# Ohmic friction on the bounce

## Premises

A particle of mass $M$ and coordinate $q$ is held in a metastable well with its minimum at $q=0$, where $V=0$. A barrier of height $V_b$ lies at $q_b>0$. The frequencies of well and barrier are defined by $V''(0)=M\omega_0^2$ and $V''(q_b)=-M\omega_b^2$. The elimination of the environment and the stability analysis of the constant path at the barrier top hold for any smooth potential of this shape. The crossover and the escape exponent are treated for the cubic potential

$$V(q)=\tfrac12M\omega_0^2q^2\left(1-\frac{q}{q_0}\right),\tag{1}$$

which returns to zero at $q=q_0$. Its derivatives are $V'=M\omega_0^2q\,(1-3q/2q_0)$ and $V''=M\omega_0^2(1-3q/q_0)$, so that

$$q_b=\tfrac23q_0,\qquad V_b=\tfrac{2}{27}M\omega_0^2q_0^2,\qquad \omega_b=\omega_0 .\tag{2}$$

We make three further assumptions.

**Linear environment.** The particle is coupled to harmonic oscillators with coordinates $r_j$, momenta $p_j$, masses $m_j$ and frequencies $\omega_j$:

$$H=\frac{p^2}{2M}+V(q)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(r_j-\frac{c_j\,q}{m_j\omega_j^2}\right)^2\right].\tag{3}$$

Because the coupling is written as a complete square, the minimum of the potential energy over the $r_j$ at fixed $q$ is $V(q)$, whatever the coupling constants $c_j$.

**Ohmic spectrum.** The oscillators form a continuum with the spectral density

$$J(\omega)\equiv\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=\eta\,\omega\tag{4}$$

for all $\omega>0$. To identify $\eta$, solve the real-time equations of the oscillators and insert the solutions in the equation of the particle. After an integration by parts, the particle feels a force fixed by the initial state and a retarded force $-\int_0^t\kappa(t-t')\,\dot q(t')\,dt'$, with

$$\kappa(t)=\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt=\frac{2\eta}{\pi}\int_0^\infty\cos\omega t\,d\omega=2\eta\,\delta(t).$$

Half of the delta function lies inside the range of integration, so the retarded force is $-\eta\dot q$. Thus $\eta$ is the friction coefficient. We define the damping rate and the dimensionless damping by

$$\gamma=\frac{\eta}{M},\qquad g=\frac{\gamma}{\omega_0}.$$

In this convention a small classical oscillation obeys $\ddot q+\gamma\dot q+\omega_0^2q=0$.

**Semiclassical escape.** The well is in local thermal equilibrium at temperature $T$, with $\beta=1/k_BT$. For the cubic potential we adopt the rule of the imaginary-free-energy method, valid for $S\gg\hbar$, that the escape rate is

$$\Gamma=A\,e^{-S/\hbar}.\tag{5}$$

Here $S$ is the Euclidean action of a stationary path of period $\hbar\beta$ in imaginary time $\tau$, counted from the action of the path $q=0$. The path to be used is the constant one at the barrier top as long as that has a single unstable direction. Otherwise it is the *bounce*, the time-dependent stationary path that makes one excursion per period. We calculate the exponent of (5), and we assume that the bounce varies smoothly with the parameters in the action.

## Eliminating the environment

The partition function is the integral of $e^{-S_E/\hbar}$ over all paths $q(\tau)$, $r_j(\tau)$ of period $\hbar\beta$, where $S_E$ is the integral over one period of the kinetic plus the potential energy in (3). From here on a dot means $d/d\tau$. Expand each path in Matsubara modes,

$$q(\tau)=\sum_{n=-\infty}^{\infty}q_n\,e^{-i\nu_n\tau},\qquad \nu_n=\frac{2\pi n}{\hbar\beta},\qquad q_{-n}=q_n^*,$$

and likewise for $r_j$. The modes are orthogonal over a period, so one oscillator, with its index $j$ suppressed, contributes

$$\hbar\beta\sum_n\left[\frac m2(\nu_n^2+\omega^2)|r_n|^2-c\,\mathrm{Re}(r_n^*q_n)+\frac{c^2}{2m\omega^2}|q_n|^2\right].$$

Completing the square turns the bracket into

$$\frac m2(\nu_n^2+\omega^2)\left|r_n-\frac{c\,q_n}{m(\nu_n^2+\omega^2)}\right|^2+\frac{c^2}{2m\omega^2}\,\frac{\nu_n^2}{\nu_n^2+\omega^2}\,|q_n|^2 .$$

A shift of the integration variable $r_n$ removes $q_n$ from the first term. The Gaussian integral over the oscillator therefore gives a factor independent of the particle's path, which does not affect the exponent in (5). The second term, summed over the oscillators, is $\tfrac12K(\nu_n)|q_n|^2$ with

$$K(\nu)=\frac2\pi\int_0^\infty\frac{J(\omega)}{\omega}\,\frac{\nu^2}{\nu^2+\omega^2}\,d\omega=\frac{2\eta}{\pi}\,\nu^2\,\frac{\pi}{2|\nu|}=\eta|\nu| .\tag{6}$$

The particle is thus governed by the effective action

$$S[q]=\int_0^{\hbar\beta}\left[\tfrac12M\dot q^2+V(q)\right]d\tau+S_\eta,\qquad S_\eta=\frac{\hbar\beta}{2}\sum_n\eta|\nu_n|\,|q_n|^2 .\tag{7}$$

The friction term $S_\eta$ vanishes for a constant path and is positive for every other path.

At $T=0$ the period is infinite, and we consider paths that tend to $q=0$ as $\tau\to\pm\infty$. With $\tilde q(\nu)=\int q(\tau)e^{i\nu\tau}d\tau$ we have $q_n\to\tilde q(\nu_n)/\hbar\beta$ and $(\hbar\beta)^{-1}\sum_n\to\int d\nu/2\pi$. Hence

$$S_\eta=\frac\eta2\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,|\nu|\,|\tilde q(\nu)|^2=\frac{\eta}{4\pi}\iint\frac{[q(\tau)-q(\tau')]^2}{(\tau-\tau')^2}\,d\tau\,d\tau' .\tag{8}$$

To verify the second form, put $\tau=\tau'+u$. By Parseval's theorem the integral of $[q(\tau'+u)-q(\tau')]^2$ over $\tau'$ is $\int(d\nu/2\pi)\,2(1-\cos\nu u)|\tilde q|^2$, and $\int_{-\infty}^\infty(1-\cos\nu u)\,u^{-2}du=\pi|\nu|$ then gives the first form. The friction term is therefore nonlocal: it couples the positions at two times with a weight that falls as the inverse square of their separation. It is also unchanged when the path is stretched in time, since the stretching factors cancel between the measure and the denominator.

Let $|\partial_\tau|$ denote the operator that multiplies each Fourier component by $|\nu|$. Varying (7) gives the equation of the stationary paths,

$$-M\ddot q+\eta\,|\partial_\tau|\,q+V'(q)=0 .\tag{9}$$

## The crossover temperature

The constant path $q=q_b$ solves (9) at every temperature. Its action is $\hbar\beta V_b$, so (5) gives the Arrhenius exponent $V_b/k_BT$, independent of the friction.

To examine its stability, write $q=q_b+y(\tau)$ and expand (7) to second order:

$$S=\hbar\beta V_b+\frac{\hbar\beta}{2}\sum_n\Lambda_n|y_n|^2,\qquad \Lambda_n=M\left(\nu_n^2+\gamma|\nu_n|-\omega_b^2\right).\tag{10}$$

The eigenvalue $\Lambda_0=-M\omega_b^2$ is negative and belongs to a rigid displacement across the barrier. The other eigenvalues increase with $|n|$ and with $T$, and all of them are positive at high temperature. On cooling, the pair $\Lambda_{\pm1}$ is the first to change sign. This happens when

$$\nu_1^2+\gamma\nu_1-\omega_b^2=0 .$$

The positive root, together with $\nu_1=2\pi k_BT/\hbar$, gives the temperature below which the constant path has further unstable directions. For the cubic potential this is the crossover temperature:

$$\boxed{\,k_BT_0=\frac{\hbar}{2\pi}\left[\sqrt{\omega_b^2+\frac{\gamma^2}{4}}-\frac\gamma2\right]\,}\tag{11}$$

The bracket equals $\omega_b^2/\big(\sqrt{\omega_b^2+\gamma^2/4}+\gamma/2\big)$, whose denominator grows with $\gamma$. Friction therefore lowers $T_0$ monotonically from the undamped value $\hbar\omega_b/2\pi k_B$. For $\gamma\ll\omega_b$ the bracket is $\omega_b-\gamma/2$ to first order. For $\gamma\gg\omega_b$ the crossover temperature approaches

$$T_\infty=\frac{\hbar\omega_b^2}{2\pi k_B\gamma}=\frac{\hbar\,|V''(q_b)|}{2\pi k_B\eta},\tag{12}$$

in which the mass has cancelled.

### The bounce branches off at the crossover

For the cubic potential we can show that the bounce grows continuously out of the constant path at $T_0$. About the barrier top, (1) reads

$$V=V_b-\tfrac12M\omega_0^2y^2-\lambda y^3,\qquad \lambda=\frac{M\omega_0^2}{2q_0}.$$

Choose the origin of time so that the soft mode is $a\cos\nu_1\tau$, with a small amplitude $a$. Its square contains a constant and a second harmonic, and these drive two further modes through the cubic term. We therefore set

$$y=a_0+a\cos\nu_1\tau+a_2\cos2\nu_1\tau ,$$

with $a_0$ and $a_2$ of order $a^2$. Higher harmonics are of order $a^3$ or smaller and enter the action at order $a^6$. Through order $a^4$ the average of $y^3$ over a period is $\tfrac32a^2a_0+\tfrac34a^2a_2$, and so

$$\frac{S}{\hbar\beta}=V_b+\tfrac14\Lambda_1a^2+\tfrac12\Lambda_0a_0^2+\tfrac14\Lambda_2a_2^2-\lambda a^2\left(\tfrac32a_0+\tfrac34a_2\right).$$

This is stationary at $a_0=3\lambda a^2/2\Lambda_0$ and $a_2=3\lambda a^2/2\Lambda_2$. Inserting these values, with $\Lambda_0=-M\omega_0^2$, leaves

$$\frac{S}{\hbar\beta}=V_b+\tfrac14\Lambda_1a^2+Wa^4,\qquad W=\frac{9\lambda^2}{16}\left(\frac{2}{M\omega_0^2}-\frac1{\Lambda_2}\right).\tag{13}$$

At $T_0$ we have $\gamma\nu_1=\omega_0^2-\nu_1^2$, which gives $\Lambda_2=M(\omega_0^2+2\nu_1^2)>M\omega_0^2$. Hence $W>0$ for every value of the friction. The nonzero stationary point of (13) and its action are

$$a^2=-\frac{\Lambda_1}{8W},\qquad S_B=\hbar\beta\left(V_b-\frac{\Lambda_1^2}{64W}\right).\tag{14}$$

A real amplitude requires $\Lambda_1<0$, that is $T<T_0$. Just below $T_0$ there is thus a bounce, and its action is smaller than that of the constant path. Since $\Lambda_1$ vanishes linearly in $T-T_0$, the exponent and its first temperature derivative are continuous at the crossover.

## Two consequences of stationarity

The bounce action $S_B$ depends on $\eta$ both explicitly and through the shape of the bounce $q_B$. The second dependence drops out of the first derivative, because the action is stationary at $q_B$. As (7) is linear in $\eta$,

$$\frac{dS_B}{d\eta}=\left.\frac{\partial S}{\partial\eta}\right|_{q_B}=\frac{S_\eta[q_B]}{\eta}>0\tag{15}$$

at fixed $M$, $V$ and $T$. Friction therefore raises the bounce action at every strength of damping. The same argument applies to any parameter of the action: the first-order change of $S_B$ is the added term evaluated on the unperturbed bounce.

The second consequence is specific to the cubic potential. Write the action as $S=\tfrac12Q-C$, where

$$Q=\hbar\beta M\sum_n\left(\nu_n^2+\gamma|\nu_n|+\omega_0^2\right)|q_n|^2,\qquad C=\lambda\int_0^{\hbar\beta}q^3\,d\tau .$$

On the rescaled path $(1+\delta)q_B$ the action is $\tfrac12(1+\delta)^2Q-(1+\delta)^3C$. It must be stationary at $\delta=0$, so $Q=3C$ and

$$S_B=\tfrac16\,Q[q_B].\tag{16}$$

## Weak damping at zero temperature

Put $x=q/q_0$ and $s=\omega_0\tau$, and let a prime on $x$ denote $d/ds$. The action becomes

$$S=M\omega_0q_0^2\int ds\left[\tfrac12x'^2+\tfrac12x^2(1-x)+\tfrac g2\,x\,|\partial_s|\,x\right].\tag{17}$$

For $g=0$ the stationary paths obey $x''=x-\tfrac32x^2$. The first integral for a path that starts and ends at $x=0$ is $x'^2=x^2(1-x)$. Its solution with the turning point $x=1$ at $s=0$ is

$$x(s)=\frac{1}{\cosh^2(s/2)} .\tag{18}$$

By the first integral the kinetic and potential terms in (17) are equal. The outward and return journeys contribute equally, so with (2)

$$S_0=M\omega_0q_0^2\cdot2\int_0^1x\sqrt{1-x}\,dx=\frac{8}{15}M\omega_0q_0^2=\frac{36}{5}\,\frac{V_b}{\omega_0}.\tag{19}$$

According to (15), the correction of first order in $g$ is (8) evaluated on (18). To find the Fourier transform, substitute $v=1/(1+e^{-s})$. Then $x\,ds=4\,dv$ and $e^{s}=v/(1-v)$, and the transform becomes Euler's beta integral:

$$\tilde x(k)=\int_{-\infty}^\infty x(s)\,e^{iks}\,ds=4\int_0^1v^{ik}(1-v)^{-ik}\,dv=\frac{4\pi k}{\sinh\pi k}.\tag{20}$$

The last step uses the reflection formula of the gamma function. With $k=\nu/\omega_0$ and then $z=\pi k$,

$$\Delta S=\frac{\eta q_0^2}{2\pi}\int_0^\infty k\,\tilde x(k)^2\,dk=\frac{8\eta q_0^2}{\pi^3}\int_0^\infty\frac{z^3}{\sinh^2z}\,dz .$$

The series $1/\sinh^2z=4\sum_{n\ge1}n\,e^{-2nz}$ has positive terms and may be integrated term by term:

$$\int_0^\infty\frac{z^3}{\sinh^2z}\,dz=4\sum_{n\ge1}n\,\frac{3!}{(2n)^4}=\tfrac32\,\zeta(3),$$

where $\zeta$ is the Riemann zeta function. It follows that

$$\Delta S=\frac{12\,\zeta(3)}{\pi^3}\,\eta q_0^2 .\tag{21}$$

Dividing by (19) and using $\eta=M\gamma$, we obtain the action at $T=0$ to first order in $\gamma/\omega_0$:

$$\boxed{\,S_B=\frac{36V_b}{5\omega_0}\left[1+\frac{45\,\zeta(3)}{2\pi^3}\,\frac{\gamma}{\omega_0}\right]\,}\tag{22}$$

The coefficient of $\gamma/\omega_0$ in the bracket is 0.872.

## Strong damping

For $g\gg1$ the friction term $\eta|\nu|$ balances the curvature $M\omega_0^2$ at frequencies of order $\omega_0^2/\gamma$. We therefore measure time by $\sigma=\omega_0^2\tau/\gamma$, and the action becomes

$$S=\eta q_0^2\int d\sigma\left[\frac{1}{2g^2}\left(\frac{dx}{d\sigma}\right)^2+\tfrac12\,x\,|\partial_\sigma|\,x+\tfrac12x^2(1-x)\right].\tag{23}$$

Inertia now carries the factor $g^{-2}$. In the limit $g\to\infty$ the stationary paths obey

$$|\partial_\sigma|\,x+x=\tfrac32x^2 .\tag{24}$$

We solve this equation at any temperature below the crossover. Define $\theta=T/T_\infty$. By (12), $\theta=\gamma\nu_1/\omega_0^2$, so the Matsubara frequencies conjugate to $\sigma$ are $n\theta$. In Fourier components (24) reads

$$(\theta|n|+1)\,x_n=\tfrac32\sum_mx_m\,x_{n-m}.$$

Try $x_n=D\,e^{-b|n|}$ with $b>0$. For $n\ge0$, each of the $n+1$ terms with $0\le m\le n$ equals $D^2e^{-bn}$. The terms outside this range form two geometric series, each with the sum $D^2e^{-bn}/(e^{2b}-1)$. The convolution is even in $n$, and $1+2/(e^{2b}-1)=\coth b$, so

$$\sum_mx_m\,x_{n-m}=D^2e^{-b|n|}\left(|n|+\coth b\right).$$

Both sides of the equation are now $e^{-b|n|}$ times a linear function of $|n|$. They agree for all $n$ if

$$D=\tfrac23\theta,\qquad\tanh b=\theta .$$

A finite $b$ exists for $\theta<1$, which reproduces the crossover temperature (12). Summing the Fourier series gives the bounce,

$$x(\sigma)=\frac{2\theta}{3}\,\frac{\sinh b}{\cosh b-\cos\theta\sigma}.\tag{25}$$

As $\theta\to1$, $b$ diverges and the path collapses onto the barrier top $x=2/3$. As $\theta\to0$, we have $b\simeq\theta$, the denominator becomes $\tfrac12\theta^2(1+\sigma^2)$, and

$$q_B(\tau)=\frac{4q_0/3}{1+(\tau/\tau_B)^2},\qquad\tau_B=\frac{\gamma}{\omega_0^2}.\tag{26}$$

The overdamped bounce at zero temperature is a Lorentzian. It reaches beyond the zero $q_0$ of the potential, its duration grows in proportion to the friction, and its tails fall as $\tau^{-2}$, whereas those of (18) fall exponentially.

The action follows from (16), with the inertial term dropped from $Q$. The two sums needed are

$$\sum_ne^{-2b|n|}=\coth b=\frac1\theta,\qquad\sum_n|n|\,e^{-2b|n|}=\frac{1}{2\sinh^2b}=\frac{1-\theta^2}{2\theta^2},$$

where the second is $-\tfrac12\,d/db$ of the first. With (2) they give

$$S_B=\frac{\hbar\beta M\omega_0^2q_0^2}{6}\cdot\frac{4\theta^2}{9}\left(\frac{1-\theta^2}{2\theta}+\frac1\theta\right)=\hbar\beta V_b\,\frac{\theta\,(3-\theta^2)}{2}.\tag{27}$$

At $\theta=1$ this equals the action of the constant path. Below that point it is smaller by $\tfrac12\hbar\beta V_b(1-\theta)^2(2+\theta)$, which tends to $\tfrac32\hbar\beta V_b(1-\theta)^2$ near the crossover. Equation (14) gives the same result: for $g\to\infty$ one has $\Lambda_1=M\omega_0^2(\theta-1)$, and at the crossover $\Lambda_2=M\omega_0^2$ and $W=9M\omega_0^2/64q_0^2$.

Compared with the action of the constant path, which grows as $1/\theta$ on cooling, the bounce action (27) levels off, as the figure shows for $g\to\infty$ at fixed friction and potential. In units of $\hbar V_b/k_BT_\infty$ the escape action follows $1/\theta$ above the crossover, leaves it with the same slope at $\theta=1$, and then rises as $(3-\theta^2)/2$ towards the zero-temperature value $3/2$.

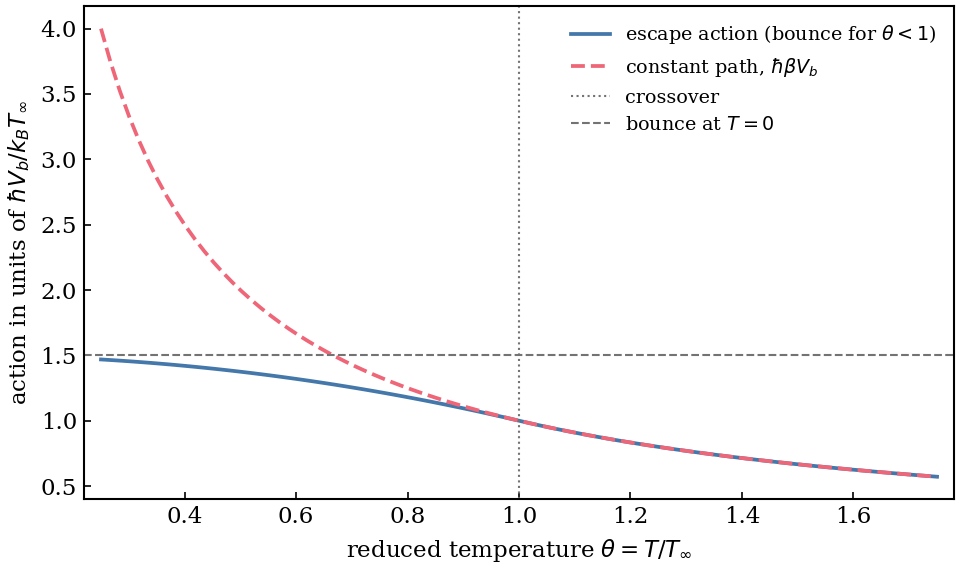

Inserting $\hbar\beta=2\pi\gamma/\omega_0^2\theta$ in (27) yields, for $g\to\infty$ and $T\le T_\infty$,

$$\boxed{\,S_B=\frac{3\pi\gamma V_b}{\omega_0^2}\left[1-\frac13\left(\frac{T}{T_\infty}\right)^2\right]\,}\tag{28}$$

At zero temperature the action is therefore

$$S_B=\frac{3\pi\gamma V_b}{\omega_0^2}=\frac{2\pi}{9}\,\eta q_0^2 .\tag{29}$$

In both limits the part of the action due to friction is a pure number times $\eta q_0^2$, as the invariance of (8) under a stretching of time requires. The number depends on the shape of the bounce: it is 0.465 in (21) and 0.698 in (29).

The leading effect of inertia at $T=0$ follows from the stationarity argument, applied to the parameter $g^{-2}$ in (23). On the Lorentzian (26),

$$\frac12\int_{-\infty}^\infty\left(\frac{dx}{d\sigma}\right)^2d\sigma=\frac{32}{9}\int_{-\infty}^\infty\frac{\sigma^2\,d\sigma}{(1+\sigma^2)^4}=\frac{32}{9}\cdot\frac{\pi}{16}=\frac{2\pi}{9}.$$

To first order in $g^{-2}$ the zero-temperature action is then

$$S_B=\frac{3\pi\gamma V_b}{\omega_0^2}\left(1+\frac{\omega_0^2}{\gamma^2}\right).\tag{30}$$

## Illustration: depinning of a vortex in a film

Consider a model of a pinned vortex in a niobium film of thickness $d$. Its parameters are assumed round values, and the results belong to the model, not to the material. The vortex is taken to be a rigid straight line that moves along one coordinate $X$, with mass $M=\mu d$ and Ohmic friction coefficient $\eta=\eta_ld$. A current density $j$ drives it with the Lorentz force $F=\Phi_0jd$, where $\Phi_0=h/2e$ is the flux quantum.

The opposing pinning force is assumed to be the parabola $F_c(1-X^2/\ell^2)$, with a maximum $F_c=\Phi_0j_cd$ that defines the critical current density $j_c$. With $\epsilon=1-j/j_c$ the total potential is

$$V=F_c\left(\epsilon X-\frac{X^3}{3\ell^2}\right).$$

Its minimum lies at $X=-\ell\sqrt\epsilon$. In terms of $q=X+\ell\sqrt\epsilon$, and apart from a constant, it has the form (1) with

$$M\omega_0^2=\frac{2F_c\sqrt\epsilon}{\ell},\qquad q_0=3\ell\sqrt\epsilon,\qquad V_b=\tfrac43F_c\,\ell\,\epsilon^{3/2}.$$

The strong-damping results (12) and (29) become

$$k_BT_\infty=\frac{\hbar F_c\sqrt\epsilon}{\pi\eta\ell},\qquad S_B=2\pi\eta\,\ell^2\epsilon .$$

At fixed $\epsilon$ this zero-temperature action depends neither on the vortex mass nor on the strength of the pinning force.

We assume $d$ = 10 nm, $\ell$ = 10 nm, $j_c$ = 5 × 10¹⁰ A/m², $\mu$ = 10⁻²⁰ kg/m and $\eta_l$ = 3 × 10⁻⁸ kg/(m s), and set the current so that $\epsilon$ = 0.02. The scales of the model are then:

| Quantity | Value |
|---|---|
| Barrier width $q_0$ | 4.24 nm |
| Barrier height $V_b/k_B$ | 2.82 K |
| Well frequency $\omega_0=\omega_b$ | 5.41 × 10¹¹ s⁻¹ |
| Damping rate $\gamma$ | 3.00 × 10¹² s⁻¹ |
| Dimensionless damping $g$ | 5.55 |

Without friction the crossover would lie at 0.657 K. Equation (11) lowers it to $T_0$ = 0.115 K, and the limiting form (12) gives $T_\infty$ = 0.119 K.

The expansion parameter of (30) is $g^{-2}$ = 0.032, so we use the strong-damping formulas for the action. At $T=0$, equation (29) gives $S_B/\hbar$ = 35.7, and the inertial correction in (30) raises this to 36.9. The same well without friction has $S_0/\hbar$ = 4.92 by (19). In this model, Ohmic friction thus lowers the crossover temperature by a factor of 5.7 and multiplies the zero-temperature tunnelling exponent by 7.5.